Critical overpotential for fracture of a solid electrolyte by plated metal

QUESTION

A surface crack in a solid electrolyte is filled with metal M and connected to the electrode. More metal is plated into it from ions M^z+. Find the smallest overpotential at which the crack advances, first without and then with a compression σ normal to the crack plane. Evaluate the result for lithium in a model Li₆PS₅Cl pellet.

CONVENTIONS

Pressures are measured relative to the surroundings. The pressure p in the metal and the compression σ in the electrolyte are both counted positive. The compression lies in the plane of the pellet surface and acts normal to the crack plane, which is perpendicular to that surface. The crack length a is measured from the surface into the solid. F is the Faraday constant, V_m the molar volume of the metal and K_IC the fracture toughness of the electrolyte.

The electrode potential is E = −μ̃_e/F, where μ̃_e is the molar electrochemical potential of electrons in the metal. The overpotential η is positive for plating: E = E_eq − η. Here E_eq is the potential at which metal at p = 0 would be in equilibrium with the ions next to the flaw. Thus η is a local quantity and contains no ohmic drop across the pellet.

PREMISES

(P1) The temperature is constant. The metal is incompressible and carries a uniform hydrostatic pressure.
(P2) The metal fills the flaw, and none flows out.
(P3) The electrochemical potential of the ions next to the flaw does not depend on p. Interfacial energy does not enter the reaction balance.
(P4) The electrolyte is linear elastic. The crack grows slowly, in its own plane and in opening mode, when its stress intensity factor K reaches K_IC.
(P5) For a traction-free crack under a remote tension S normal to its plane, K = Y S √(πa). The number Y is set by the geometry.

STEP 1. CHEMICAL POTENTIAL OF THE COMPRESSED METAL

At constant temperature dμ_M = V_m dp. By (P1) V_m is constant, so integration from 0 to p gives

μ_M(p) = μ_M(0) + V_m p.   (1)

STEP 2. LARGEST PRESSURE THAT PLATING CAN BUILD

The reaction is M^z+ + z e⁻ → M. Its driving force per mole of metal is the electrochemical potential of the reactants minus that of the product:

A = μ̃_ion + z μ̃_e − μ_M(p) = μ̃_ion − zFE − μ_M(0) − V_m p.   (2)

The definition of E_eq is A = 0 at p = 0, hence

μ̃_ion − zFE_eq = μ_M(0).   (3)

Inserting E = E_eq − η and (3) into (2) gives

A = zFη − V_m p.   (4)

Metal is deposited while A > 0. By (P2) the added metal has to push the crack faces apart, which raises p as long as the crack length is fixed. Deposition stops at A = 0, that is, at

p_max = zFη/V_m.   (5)

Equation (5) equates the electrical work zFη per mole with the work V_m p_max of inserting one mole against the pressure.

STEP 3. STRESS INTENSITY FACTOR

The faces are loaded by the pressure p and the remote solid by the compression σ. Let p > σ, so that the faces are pushed apart. Linear elasticity allows this state to be written as the sum of two states.

State I is a uniform uniaxial compression of magnitude p normal to the crack plane. It supplies the required pressure p on the crack faces. It acts parallel to the pellet surface and therefore leaves that surface free of traction. Being uniform, it has no singularity at the crack tip and contributes K = 0.

State II is the remainder. Its crack faces are free of traction. Its remote stress, counted positive in tension, is −σ − (−p) = p − σ. By (P5) it contributes Y(p − σ)√(πa).

The sum is

K = Y (p − σ) √(πa).   (6)

Check by integration. For a straight through crack from x = −a to x = a in an infinite body, the point-load solution for a symmetric net face pressure p − σ gives

K = 2√(a/π) ∫₀ᵃ (p − σ)/√(a² − x²) dx.

With x = a sin θ the integral equals (p − σ)π/2, so K = (p − σ)√(πa). This is (6) with Y = 1.

STEP 4. FRACTURE CONDITION

By (P4) the crack advances when K ≥ K_IC. Solving (6) for the pressure gives the threshold

p_c = σ + K_IC/(Y√(πa)).   (7)

This exceeds σ, as Step 3 requires. Plating can reach the threshold if p_max ≥ p_c. With (5) this condition becomes η ≥ η_c, where

η_c = (V_m/zF) [ K_IC/(Y√(πa)) + σ ].   (8)

Without compression,

η_c(σ = 0) = V_m K_IC/(zF Y√(πa)).   (9)

The compression raises the critical overpotential by

Δη = V_m σ/(zF).   (10)

This increase does not depend on the crack length, on Y or on the toughness.

STEP 5. ENERGY CHECK

The same threshold must follow from an energy balance. Take the through crack of Step 3 with σ = 0 and fixed η, and let E′ be the plane-strain modulus. The elastic opening under pressure p is

δ(x) = 4p√(a² − x²)/E′.

Integration from −a to a gives the added metal volume per unit thickness,

v = 2πpa²/E′.   (11)

This volume contains v/V_m moles. At p = p_max the plating reaction supplies the energy zFη v/V_m = pv. The elastic energy stored in the solid is pv/2, because the opening grows in proportion to the pressure. The potential energy of solid and supply together is therefore

Π = pv/2 − pv = −πp²a²/E′.   (12)

The crack has two tips and total length 2a. At fixed η the pressure p_max is fixed, so the energy released per unit new crack area is

G = −dΠ/d(2a) = −(1/2) dΠ/da = πp²a/E′.   (13)

Equation (6) with Y = 1 and σ = 0 gives K²/E′ = πp²a/E′, which equals G. This is Irwin's relation for the opening mode in plane strain. The energy balance and the stress criterion thus give the same threshold.

STEP 6. WHAT HAPPENS AFTER THE FIRST ADVANCE

Hold Y, σ and K_IC fixed and differentiate (8):

dη_c/da = −V_m K_IC/(2zF Y √π a^(3/2)) < 0.   (14)

A longer crack needs a smaller overpotential. If η is held at or above η_c and the new crack length is filled until p_max is restored, the condition for advance is met again.

Equation (8) can also be solved for the length at which a crack becomes critical at a given η. For zFη/V_m > σ,

a_c = (1/π) [ K_IC/(Y(zFη/V_m − σ)) ]².   (15)

For zFη/V_m ≤ σ, equation (5) gives p_max ≤ σ. The metal then cannot push the faces apart, and under the stated premises no crack advances, whatever its length.

NUMERICAL ILLUSTRATION: LITHIUM IN A MODEL Li₆PS₅Cl PELLET

For lithium z = 1. The model uses an assumed molar volume of the metal V_m = 13 cm³/mol, an assumed fracture toughness of the pellet K_IC = 0.25 MPa·m^(1/2) and an assumed geometry factor Y = 1.12. The given crack length is a = 10 µm and the given compression is σ = 20 MPa.

Without compression, (7) gives the threshold pressure

K_IC/(Y√(πa)) = 39.8 MPa,

and (9) gives the critical overpotential

η_c(σ = 0) = 5.37 mV.

By (10) the compression adds

Δη = 2.69 mV.

With compression, the threshold pressure is p_c = 59.8 MPa and the critical overpotential is

η_c = 8.06 mV.

Now let the local overpotential be η = 7 mV. By (5) plating can build up p_max = 52.0 MPa. With compression, (6) gives K = 0.201 MPa·m^(1/2), which is below K_IC, so the model crack holds. Without compression the same overpotential exceeds η_c(σ = 0), and the model crack advances.

The critical overpotential η_c is plotted against the crack length a, without compression and with σ = 20 MPa, for V_m = 13 cm³/mol, K_IC = 0.25 MPa·m^(1/2) and Y = 1.12. The compression raises the curve by the same Δη = 2.69 mV at every length, so η_c for long cracks approaches Δη instead of zero. The line at the applied η = 7 mV meets the curve with compression at a longer crack than the curve without it.

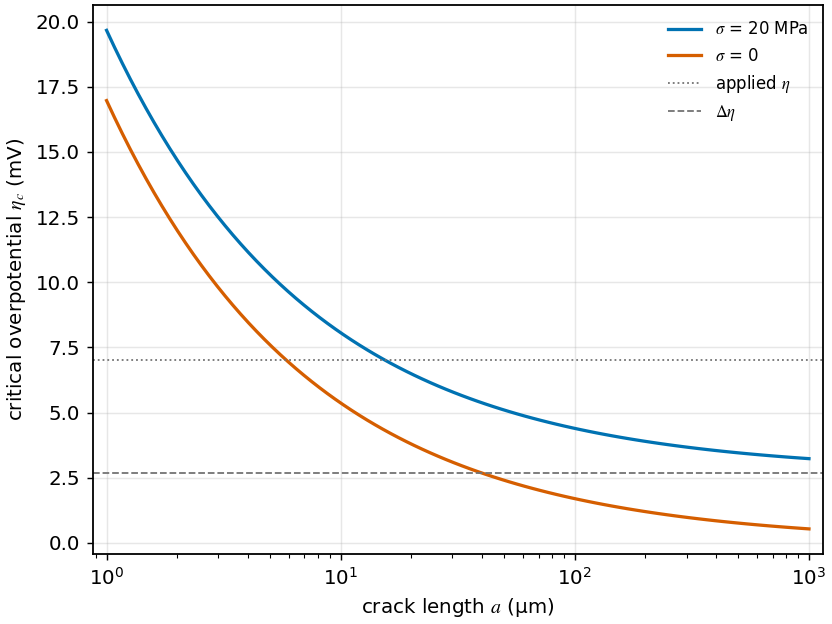

